Zero sound, hidden poles and shear sound in a two-dimensional Fermi liquid

1. Premises and conventions

(P1) The system is a homogeneous, isotropic, normal Fermi liquid in two dimensions at zero temperature. It has N_f equivalent flavours (two spin directions times the number of valleys), each with a circular Fermi line of radius p_F. The quasiparticle mass is m* and the Fermi velocity is v_F = p_F/m*. Counting states gives the areal density n and the total density of states N* at the chemical potential μ:

n = N_f p_F²/(4πħ²),  N* = N_f m*/(2πħ²).  (1)

(P2) A change δn_p of the occupation, equal in all flavours, shifts the quasiparticle energy by

δε_p = U + N_f ∫ f(p, p′) δn_p′ d²p′/(2πħ)².  (2)

Here U is an external perturbation and f is the short-range Landau interaction averaged over flavours. On the Fermi line, F = N* f depends on the angle ϑ between the two momenta, and its harmonics are defined by

F(ϑ) = F₀ + 2 Σ_{l≥1} F_l cos(lϑ).  (3)

We set F_l = 0 for l ≥ 2 and impose the Pomeranchuk stability conditions F₀ > −1 and F₁ > −1.

(P3) The distribution obeys the Landau kinetic equation without a collision term, taken to first order in the perturbation. All perturbations vary as exp(iqx − iωt), with q > 0, ħq ≪ p_F and ħ|ω| ≪ p_F v_F. The dimensionless phase velocity is s = ω/(q v_F). Responses are retarded: they are defined for Im s > 0 and continued analytically from there.

(P4) The liquid is Galilean invariant with bare mass m, so the particle current equals the momentum density divided by m.

The angle θ of a momentum is measured from the x axis, and ⟨…⟩ denotes the average ∫ … dθ/(2π) over a full turn. A deformation with opposite signs for the two spin directions obeys the same kinetic equation, with F replaced by a function Fᵃ. That function is built from half the difference of the like-spin and unlike-spin interactions, whereas F is built from half their sum.

2. The kinetic equation on the Fermi line

By (P3),

∂n_p/∂t + ∇_p ε_p · ∇_r n_p − ∇_r ε_p · ∇_p n_p = 0.

The equilibrium occupation is a step at the Fermi line, with momentum gradient −v δ(ε_p − μ), where v is the quasiparticle velocity. We therefore write

δn_p = δ(ε_p − μ) ν(θ) exp(iqx − iωt),

so that ν(θ)/v_F is the amplitude of the outward displacement of the Fermi line in momentum space. To first order, the three terms of the kinetic equation are −iων, iq v_F cos θ ν and iq v_F cos θ δε, each multiplied by the same delta function and exponential. Division by −iq v_F gives

(s − cos θ) ν(θ) = cos θ δε(θ).  (4)

Define three moments of the deformation:

ν₀ = ⟨ν⟩,  ν_c = ⟨ν cos θ⟩,  ν_s = ⟨ν sin θ⟩.

The change of density is δρ = N* ν₀. Take the perturbation to be U = U_L + U_T sin θ. Since cos(θ − θ′) = cos θ cos θ′ + sin θ sin θ′, equations (2) and (3) give

δε(θ) = U_L + F₀ν₀ + 2F₁ν_c cos θ + (U_T + 2F₁ν_s) sin θ.  (5)

The factors s − cos θ and cos θ in (4) are even in θ. The even part of ν therefore involves U_L, ν₀ and ν_c, while the odd part involves U_T and ν_s. These longitudinal and transverse sectors are independent.

The particle current is the sum of n_p ∇_p ε_p over states. At U = 0 its first-order change has one term from δn_p and one from ∇_p δε. Integrating the second by parts and using (5) gives

j = N* v_F ⟨(cos θ, sin θ)(ν + δε)⟩ = N* v_F (1 + F₁)(ν_c, ν_s).

The momentum density is N* p_F (ν_c, ν_s). Premise (P4) then requires v_F(1 + F₁) = p_F/m, that is,

m*/m = 1 + F₁.  (6)

For real s between −1 and 1, the factor s − cos θ vanishes at some angle. This segment is the particle–hole continuum. By a collective mode we mean a nonzero solution of (4) with U = 0 and with s outside the segment.

3. Angular averages and the two sheets

Introduce a variable z by

s = (z + 1/z)/2.  (7)

For given s the two solutions z have product 1. A solution of modulus 1 makes s real with |s| ≤ 1. Off the continuum, therefore, one solution lies inside the unit circle and the other outside. The inner one defines the physical sheet and the outer one the second sheet. We fix the square root by

√(s² − 1) = (1/z − z)/2 = s − z.  (8)

On the physical sheet it behaves as s at large |s|, and on the second sheet it has the opposite sign.

From (7), s − cos θ = (1 − 2z cos θ + z²)/(2z). For |z| < 1, summing two geometric series gives

(1 − z²)/(1 − 2z cos θ + z²) = 1 + 2 Σ_{l≥1} z^l cos(lθ).

Projecting on cos(lθ) yields, for l ≥ 0,

⟨cos(lθ)/(s − cos θ)⟩ = 2z^(l+1)/(1 − z²).  (9)

Two averages are needed. The first is the case l = 1 with its sign reversed. Since (7) and (8) give s/√(s² − 1) = (1 + z²)/(1 − z²), it is

g(s) = −⟨cos θ/(s − cos θ)⟩ = −2z²/(1 − z²) = 1 − s/√(s² − 1).  (10)

The second follows from sin²θ cos θ = (cos θ − cos 3θ)/4:

h(s) = ⟨sin²θ cos θ/(s − cos θ)⟩ = (z² − z⁴)/[2(1 − z²)] = z²/2.  (11)

Both are rational functions of z, so these expressions also supply the analytic continuation to |z| > 1.

To locate that continuation in the s plane, put z = r exp(−iφ) with 0 < φ < π. Then

s = ½(r + 1/r) cos φ + (i/2)(1/r − r) sin φ.

Values r < 1 give the upper half of the s plane, where the retarded response is defined. The value r = 1 gives the upper edge of the continuum, s = cos φ + i0, on which √(s² − 1) = i sin φ. Values r > 1 give the lower half of the s plane, reached by passing downward through the continuum.

The half-plane Im z < 0 thus maps one to one onto the s plane cut along the two real rays s ≥ 1 and s ≤ −1. In this plane √(s² − 1) = i√(1 − s²), with the principal root on the right. Real z with |z| < 1 lies on the upper lip of these outer cuts and belongs to the physical sheet. Real z with |z| > 1 lies on their lower lip and belongs to the second sheet.

4. The longitudinal response

The even part of (4) is

(s − cos θ) ν = cos θ (U_L + F₀ν₀ + 2F₁ν_c cos θ).  (12)

Averaging over θ, with ⟨cos θ⟩ = 0 and ⟨cos²θ⟩ = 1/2, gives the continuity equation

s ν₀ = (1 + F₁) ν_c.  (13)

Next divide (12) by s − cos θ and average. The identity cos²θ/(s − cos θ) = −cos θ + s cos θ/(s − cos θ) shows that the average of its left side is −s g. Hence

ν₀ = −g (U_L + F₀ν₀ + 2F₁ s ν_c).

Eliminate ν_c by (13) and define the response χ by δρ = −N* χ U_L. The result is

χ(s) = g/[1 + g F_eff(s)],  F_eff(s) = F₀ + 2F₁s²/(1 + F₁).  (14)

An even mode with ν₀ = 0 would have ν_c = 0 by (13), and would then vanish by (12). The longitudinal modes are therefore the zeros of 1 + g F_eff on the physical sheet.

5. The poles for F₁ = 0

In this section and the next, set F₁ = 0 and write a = 1 + 2F₀. Stability means a > −1. Substituting (10) into (14) gives

χ = g/(1 + F₀g) = −2z²/(1 − a z²).  (15)

The poles lie at z² = 1/a. They are on the physical sheet for |a| > 1 and on the second sheet for 0 < |a| < 1.

(a) F₀ > 0: zero sound. Here a > 1, and z = ±1/√a is real and inside the unit circle. Equation (7) gives s = ±s₀, with

s₀ = (1 + a)/(2√a) = (1 + F₀)/√(1 + 2F₀).  (16)

Since s₀² − 1 = F₀²/(1 + 2F₀) is positive, the mode lies outside the continuum. Its frequency ω = s₀ v_F q is real, so it is undamped. By (12), its shape is ν(θ) ∝ cos θ/(s₀ − cos θ), which is largest in the direction of propagation.

(b) −1/2 < F₀ < 0: the hidden pole. Now 0 < a < 1, and z = ±1/√a is real and outside the unit circle. Equation (7) gives the same algebraic expression as before:

s = ±s_h − i0,  s_h = (1 + F₀)/√(1 + 2F₀) > 1.  (17)

At the positive pole, however, (8) gives √(s² − 1) = F₀/√a, which is negative. The pole is on the second sheet, on the lower lip of the outer cut, and this is the meaning of −i0 in (17).

The physical sheet has no zero at this position. There g is negative for real s > 1, so F₀ < 0 makes 1 + F₀g greater than 1. Squaring the equation 1 + F₀g = 0 erases the sign of the square root, which is why (16) and (17) have the same form.

(c) −1 < F₀ < −1/2: the overdamped pole. Now −1 < a < 0, and z = ±i/√(−a) is outside the unit circle. The retarded continuation occupies Im z < 0, so it contains the pole z = −i/√(−a). For this pole 1/z = i√(−a), and (7) gives

s = −iγ,  γ = (1 + a)/(2√(−a)) = (1 + F₀)/√(−1 − 2F₀).  (18)

The pole lies on the negative imaginary axis and is reached through the continuum. Its time factor exp(−iωt) = exp(−γ q v_F t) decays without oscillating.

The boundaries between the cases follow from (15). At F₀ = 0 the points z = ±1 coincide with the branch points s = ±1. At F₀ = −1/2 the response is χ = −2z², which has no pole at finite s; both s_h and γ diverge as this value is approached. As F₀ → −1, γ tends to zero. For F₀ < −1 the pole z = −i/√(−a) would lie inside the unit circle, with Im s > 0. It would describe a growing deformation, in agreement with the stability condition in (P2).

6. Spectral weight and response in time

Define the absorption spectrum A(u) = Im χ(u + i0) for real u. It is odd in u. On the continuum, Section 3 gives g = 1 + iu/√(1 − u²). Since Im χ = Im g/|1 + F₀g|², the continuum part is

A_c(u) = u√(1 − u²)/[(1 + F₀)² − (1 + 2F₀)u²],  |u| < 1.  (19)

For |u| > 1 the function g is real, so A vanishes there apart from delta functions at poles of the physical sheet.

For F₀ > 0, the residue of (15) with respect to z at z = 1/√a is 1/a^(3/2). At that point ds/dz = (1 − 1/z²)/2 = −F₀. Near s₀, therefore,

χ ≈ −R/(s − s₀),  R = F₀/(1 + 2F₀)^(3/2).  (20)

This pole adds πR δ(u − s₀) to A(u) for u > 0.

On the physical sheet, χ is analytic apart from the continuum and the real poles, and it vanishes at infinity. Cauchy's theorem then gives

χ(s) = (1/π) ∫ A(u) du/(u − s),  (21)

with the integral taken over the whole real axis. At large s we have z ≈ 1/(2s), so (15) gives χ ≈ −1/(2s²). Expanding (21) in 1/s, using the oddness of A and comparing coefficients yields the sum rule

(4/π) ∫₀^∞ u A(u) du = 1.  (22)

For F₀ > 0 the zero-sound pole carries the fraction

W = 4Rs₀ = 4F₀(1 + F₀)/(1 + 2F₀)² = 1 − 1/a²  (23)

of this sum, and the continuum carries the remaining 1/a². For −1 < F₀ < 0 there is no pole on the physical sheet, so the continuum carries the whole sum.

The poles of the second sheet enter the spectrum through the denominator of (19). That denominator equals a(s_h² − u²) in case (b) and |a|(u² + γ²) in case (c). The overdamped pole thus supplies a Lorentzian factor of half-width γ. The hidden pole supplies a factor that grows toward the edge of the continuum, but there is no absorption line at s_h, because A(s_h) = 0.

The continuum absorption A_c(u) of (19) is plotted for an assumed F₀ = 1.5 in case (a), an assumed F₀ = −0.3 in case (b) and an assumed F₀ = −0.7 in case (c). In case (a) the continuum is weak, because the zero-sound delta function, whose position s₀ = 1.25 is marked, carries the fraction 0.94 of the sum rule. Case (c) has a broad maximum well inside the continuum, while case (b) peaks near the edge and has no absorption at the marked position s_h = 1.107 of its hidden pole.

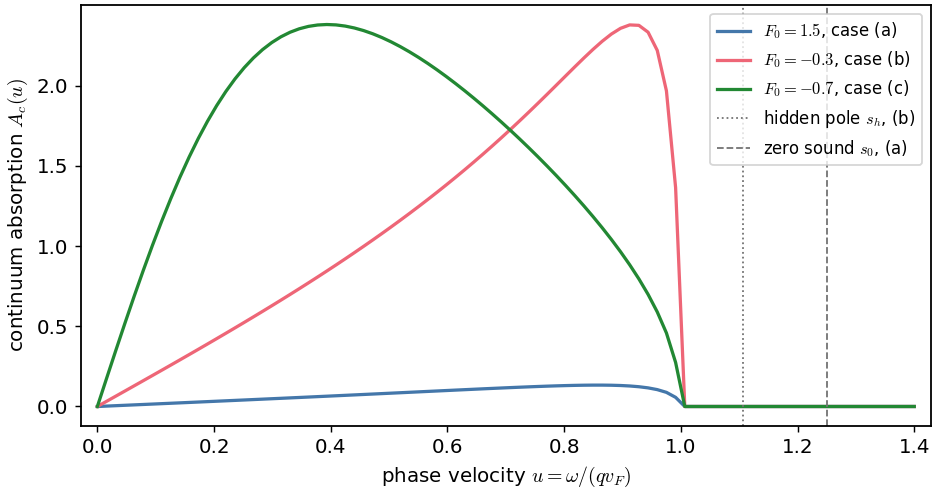

Now let τ = q v_F t, and apply a pulse U_L proportional to δ(τ). The density change is proportional to the Fourier transform K(τ) = ∫ χ(s + i0) exp(−isτ) ds/(2π). For τ > 0, closing the contour in the lower half-plane turns the factor 1/(u − s − i0) of (21) into i exp(−iuτ). Because A is odd,

K(τ) = (2/π) ∫₀¹ A_c(u) sin(uτ) du + 2R sin(s₀τ),  (24)

where the last term is present for F₀ > 0 and absent for −1 < F₀ ≤ 0.

The function A_c is integrable, so the Riemann–Lebesgue lemma makes the integral in (24) tend to zero at long times. For F₀ > 0 a persistent oscillation at the zero-sound frequency remains. For −1/2 < F₀ < 0 the response dies away, although the pole (17) has a real position. The pole is hidden in this sense: it produces neither a line in the spectrum nor a persistent oscillation.

7. The transverse response and shear sound

Restore F₁ and allow any stable F₀. The odd part of (4) gives

ν(θ) = (U_T + 2F₁ν_s) sin θ cos θ/(s − cos θ).  (25)

The parameter F₀ does not appear. Multiplying by sin θ, averaging and using (11) gives

ν_s = (z²/2)(U_T + 2F₁ν_s).

The transverse response, defined by ν_s = −χ_T U_T, is therefore

χ_T = −z²/[2(1 − F₁z²)].  (26)

This is one quarter of the last expression in (15), with a replaced by F₁. Both a and F₁ range over the values above −1, so the analysis of Sections 5 and 6 applies to χ_T. The poles lie at z² = 1/F₁.

For F₁ > 1 they are on the physical sheet, at s = ±s_T with

s_T = (1 + F₁)/(2√F₁).  (27)

The distance from the continuum is s_T − 1 = (√F₁ − 1)²/(2√F₁), which is positive. The mode is undamped and has the shape ν(θ) ∝ sin θ cos θ/(s_T − cos θ). This function is odd, so ν₀ = ν_c = 0, while ν_s is nonzero. The mode carries no change of density, and its current is perpendicular to the wave vector. It is shear sound. By (23), its share of the transverse sum rule is

W_T = 1 − 1/F₁².  (28)

For 0 < F₁ < 1 the expression (27) gives the position of a hidden pole on the second sheet. For −1 < F₁ < 0 the retarded continuation has an overdamped pole at s = −i(1 + F₁)/(2√(−F₁)).

Under (P1) to (P4), shear sound thus exists if and only if F₁ > 1. By (6), this condition is

m*/m > 2.

Substituting v_F = p_F/[m(1 + F₁)] into c_T = s_T v_F gives its speed:

c_T = p_F/(2m√F₁).  (29)

8. Zero sound when F₁ is positive

A liquid that supports shear sound has F₁ > 1, so its longitudinal mode must be found from the full expression (14). Put w = z², so that s² = (1 + w)²/(4w) and g = −2w/(1 − w). Then

1 + g F_eff = [1 − (1 + 2F₀)w − F₁(1 + w)²/(1 + F₁)]/(1 − w) = −P(w)/[(1 + F₁)(1 − w)],

where

P(w) = F₁w² + Bw − 1,  B = (1 + F₁)(1 + 2F₀) + 2F₁.  (30)

For F₁ > 0 the product of the roots of P is negative, so there is one root of each sign. The value P(−1) = −2(1 + F₀)(1 + F₁) is negative by stability. The negative root therefore lies below −1, off the physical sheet.

Further, P(0) = −1 and P(1) = 2[2F₁ + F₀(1 + F₁)]. The positive root is thus smaller than 1 if and only if F₀ > −2F₁/(1 + F₁). Under this condition zero sound exists, with

w = 2/[B + √(B² + 4F₁)],  s_L = (1 + w)/(2√w).  (31)

As F₁ → 0 at fixed F₀ > 0, w tends to 1/(1 + 2F₀), and (31) reduces to (16).

9. Numerical illustration: a model silicon MOSFET

Consider an electron sheet of zero thickness and density n = 10¹¹ cm⁻², probed at the wave number q = 500 cm⁻¹. It is taken to obey (P1) to (P4), with the band mass in the role of m. The assumed parameters are N_f = 4, m = 0.2 mₑ with mₑ the free-electron mass, and m*/m = 3. An ideal metal gate is separated from the sheet by an oxide of assumed thickness d = 50 nm and assumed relative permittivity ε_ox = 4. The silicon is treated as a dielectric half-space with the compiled static permittivity ε_Si = 11.7 (Ioffe Institute, 300 K), which the model adopts unchanged at zero temperature. All results below belong to this model.

The electron charge −e is included through a self-consistent electrostatic potential. Let ζ be the coordinate normal to the sheet, with the gate at ζ = d. The solution of Laplace's equation that vanishes at the gate and deep in the silicon is Φ exp(qζ) for ζ < 0 and Φ sinh[q(d − ζ)]/sinh(qd) in the oxide. Gauss's law at the sheet gives ε₀q[ε_Si + ε_ox coth(qd)]Φ = −e δρ. The energy of an electron therefore shifts by −eΦ = V δρ, where

V = e²/{ε₀q[ε_Si + ε_ox coth(qd)]}.  (32)

Since δρ = N*ν₀, this shift enters (5) as an addition N*V to F₀. We assume that the short-range part of F₀ is zero, so that F₀ = N*V. Shear and spin deformations have δρ = 0, and their equations are those of the neutral liquid.

Fermi-liquid parameters. Equations (1) and (6) give p_F/ħ = 5.60 × 10⁵ cm⁻¹, v_F = 10.8 km/s, N* = 5.01 × 10¹⁴ eV⁻¹ cm⁻² and F₁ = 2.0. The continuum ends at the frequency q v_F/(2π) = 86.1 MHz.

Shear sound. Since F₁ > 1, the mode exists. Equations (27) and (29) give s_T = 1.061 and c_T = 11.5 km/s. Its frequency is c_T q/(2π) = 91.3 MHz, which is 5.2 MHz above the edge of the continuum. By (28) it carries the fraction 0.75 of the transverse sum rule.

Zero sound. Equation (32) gives F₀ = 1130, which meets the condition of Section 8. Equation (31) then gives s_L = 41.1, a phase velocity of 445 km/s and a frequency of 3.54 GHz. The small parameters of (P3) are ħq/p_F = 8.9 × 10⁻⁴ and, for this faster of the two sound modes, ħω/(p_F v_F) = 0.037.

Spin channel. Assume that Fᵃ has no harmonics with l ≥ 1, so that Section 5 applies. For an assumed F₀ᵃ = −0.3, equation (17) gives a hidden pole at s_h = 1.107, corresponding to 95.3 MHz, and the spin absorption vanishes at that frequency. For an assumed F₀ᵃ = −0.7, equation (18) gives instead an overdamped pole with γ = 0.474 and a decay rate γ q v_F = 2.56 × 10⁸ s⁻¹.